# Threshold spread of a germanium-dot memory cell

## Problem

A memory cell stores electrons on germanium dots that lie in one plane between the channel and the control gate. The dots are scattered at random, so that cells of equal area contain different numbers of them.

| Quantity | Symbol | Value |
|---|---|---|
| mean dot density | $n_d$ | 5 × 10¹¹ cm⁻² |
| side of the square cell | $a$ | 50 nm |
| distance from dot plane to gate | $t$ | 10 nm |
| relative permittivity of the control dielectric (assumed) | $\varepsilon_r$ | 3.9 |

**Model**

- The dot number $N$ in a cell of area $A=a^2$ follows a Poisson distribution with mean $\lambda=n_dA$.
- Dot $i$ holds $q_i$ electrons. The $q_i$ are independent of each other and of $N$, and share the mean $m>0$ and the variance $s^2$. Both are pure numbers, because $q_i$ counts electrons.
- All electrons weigh equally: the stored charge acts on the channel as if it were spread evenly over the area $A$ in a plane of zero thickness.
- The cells differ in their stored charge alone.

**Questions**

1. Derive the mean, the standard deviation and the relative spread of the threshold shift $\Delta V$.
2. Evaluate them when every dot holds exactly one electron.
3. Repeat this for dots that hold 0, 1 or 2 electrons with probabilities 1/4, 1/2 and 1/4.
4. With one electron on every dot, what fraction of the cells shifts by less than half the mean shift?
5. With one electron on every dot, which cell side brings the relative spread down to 10 %?

## Solution

### 1. The formula

**Shift per electron.** Let $e>0$ be the elementary charge, so that an electron carries $-e$, and count the displacement field $D$ as positive from gate to channel. With $Q=\sum_{i=1}^{N}q_i$ stored electrons, the dot plane has the charge $-eQ/A$ per area. Gauss's law across the plane gives

$$D_{\text{channel side}}-D_{\text{gate side}}=-\frac{eQ}{A}.$$

At threshold the channel needs a fixed surface potential and a fixed field, so $D_{\text{channel side}}$ is the same with and without stored charge. The field on the gate side therefore has to rise by $eQ/A$. Across the thickness $t$ this costs the extra gate voltage

$$\Delta V=wQ,\qquad w=\frac{e\,t}{\varepsilon_0\varepsilon_rA}.$$

Stored electrons raise the threshold, each by $w$. The permittivity of germanium does not enter, because the dot plane has zero thickness in this model.

**Moments of the dot number.** From $P_N=e^{-\lambda}\lambda^N/N!$ (here $e^{-\lambda}$ is the exponential function) one factor $N$, or the product $N(N-1)$, cancels against the factorial:

$$\langle N\rangle=\lambda\sum_{N\ge1}\frac{e^{-\lambda}\lambda^{N-1}}{(N-1)!}=\lambda,\qquad
\langle N(N-1)\rangle=\lambda^2\sum_{N\ge2}\frac{e^{-\lambda}\lambda^{N-2}}{(N-2)!}=\lambda^2.$$

**Moments of the electron number.** Hold $N$ fixed first. The mean of $Q$ is then $Nm$. The square $Q^2$ contains $N$ terms $q_i^2$, each with mean $s^2+m^2$, and $N(N-1)$ terms $q_iq_j$ with $i\ne j$, each with mean $m^2$ by independence. Averaging over $N$ gives

$$\langle Q\rangle=\lambda m,\qquad \langle Q^2\rangle=\lambda(s^2+m^2)+\lambda^2m^2.$$

Subtracting $\langle Q\rangle^2$ leaves

$$\operatorname{Var}Q=\lambda m^2+\lambda s^2.$$

The first term comes from the random dot number: it remains when $s=0$. The second comes from the random occupation: it is the variance $Ns^2$ at fixed $N$, averaged over $N$.

**Threshold shift.** Multiplication by $w$ gives

$$\langle\Delta V\rangle=w\lambda m,\qquad \sigma_V=w\sqrt{\lambda(m^2+s^2)},$$

$$\boxed{\frac{\sigma_V}{\langle\Delta V\rangle}=\sqrt{\frac{1+s^2/m^2}{n_dA}}}$$

The weight $w$ cancels in the ratio. The relative spread is thus independent of $t$ and of the assumed $\varepsilon_r$, whereas the shifts in volts depend on both.

### 2. Exactly one electron on every dot

The cell area is $A=a^2$ = (50 nm)² = 2.50 × 10⁻¹¹ cm², and the mean dot number is

$\lambda=n_dA$ = (5 × 10¹¹ cm⁻²)(2.50 × 10⁻¹¹ cm²) = 12.5.

The shift per electron is

$w$ = (1.60 × 10⁻¹⁹ C)(1.00 × 10⁻⁸ m) / [(8.85 × 10⁻¹² C V⁻¹ m⁻¹)(3.9)(2.50 × 10⁻¹⁵ m²)] = 0.0186 V = 18.6 mV.

Here $m=1$ and $s=0$, so that $Q=N$ and the whole spread comes from the dot number:

- mean shift: $w\lambda$ = (18.6 mV)(12.5) = 232 mV
- standard deviation: $w\sqrt{\lambda}$ = (18.6 mV)(3.54) = 65.6 mV
- relative spread: $1/\sqrt{\lambda}$ = 28.3 %

Perfect control of the charge on each dot removes the term $\lambda s^2$ but leaves $\lambda m^2$ untouched.

### 3. Random occupation with the same mean

The three probabilities give

$$m=\tfrac12\cdot1+\tfrac14\cdot2=1,\qquad s^2=\tfrac12\cdot1^2+\tfrac14\cdot2^2-m^2=\tfrac12.$$

The mean shift stays at 232 mV, since $m$ is unchanged. The other two results become

- standard deviation: $w\sqrt{\tfrac32\lambda}$ = 80.4 mV
- relative spread: $\sqrt{\tfrac32/\lambda}$ = 34.6 %

Of the variance, the fraction $s^2/(m^2+s^2)=1/3$ now comes from the occupation and 2/3 from the dot number. Variances add, not standard deviations, so the spread grows by the factor $\sqrt{3/2}$ = 1.22.

### 4. Cells with less than half the mean shift

With one electron on every dot, $\Delta V=wN$. The condition $wN<w\lambda/2$ means $N<\lambda/2$ = 6.25, and as $N$ is an integer, $N\le6$. The Poisson distribution gives

$$P(N\le6)=e^{-\lambda}\sum_{N=0}^{6}\frac{\lambda^N}{N!}$$

which equals 3.46 %. This sum uses the full distribution of $N$, so no Gaussian shape has to be assumed.

### 5. Cell side for a given relative spread

Let $r$ be the wanted relative spread. Solving the boxed formula for the area gives

$$A=\frac{1+s^2/m^2}{n_d\,r^2}.$$

For one electron on every dot, $s=0$ and $r$ = 10 % give

$A$ = 1 / [(5 × 10¹¹ cm⁻²)(10 %)²] = 2.00 × 10⁻¹⁰ cm² = 20000 nm²,

which is a square of side 141 nm with 100 dots on average. The occupation of question 3 would need 3/2 of this area for the same relative spread.

The relative spread falls as the cell grows, and with random occupation it comes down to 10 % only at a side of 173 nm, instead of 141 nm with one electron on every dot. The curves show $\sigma_V/\langle\Delta V\rangle$ against the cell side $a$ for both occupations, with the mean dot density held at 5 × 10¹¹ cm⁻².

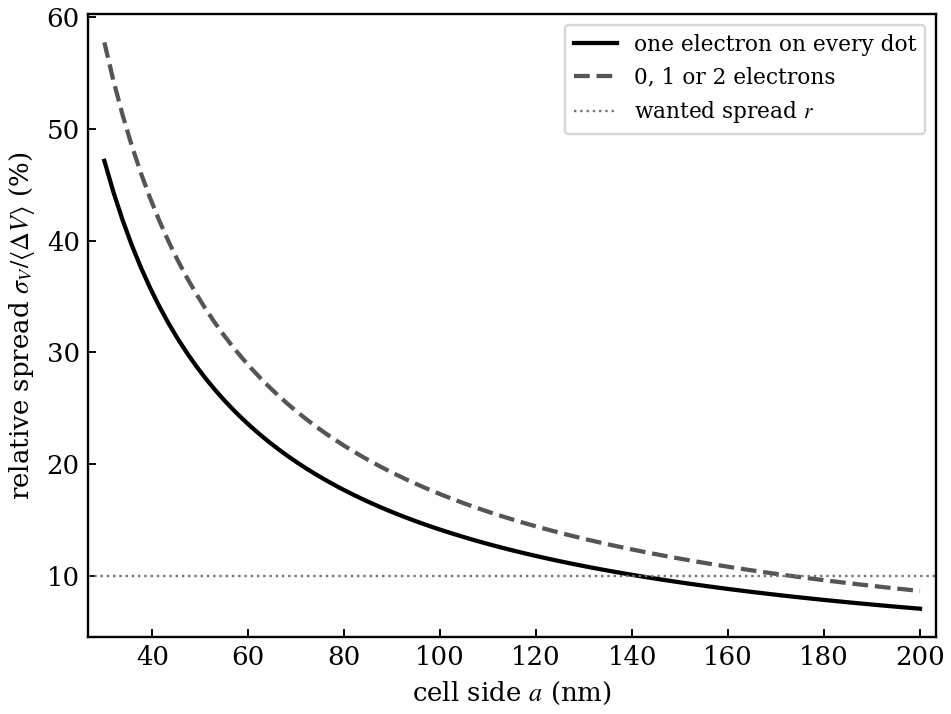

## Results

| Quantity | One electron on every dot | 0, 1 or 2 electrons |
|---|---|---|
| mean shift | 232 mV | 232 mV |
| standard deviation | 65.6 mV | 80.4 mV |
| relative spread | 28.3 % | 34.6 % |

The shifts in millivolts belong to the model with the assumed permittivity. The relative spreads rest on the Poisson dot number, the independent occupations and the equal weight of all electrons.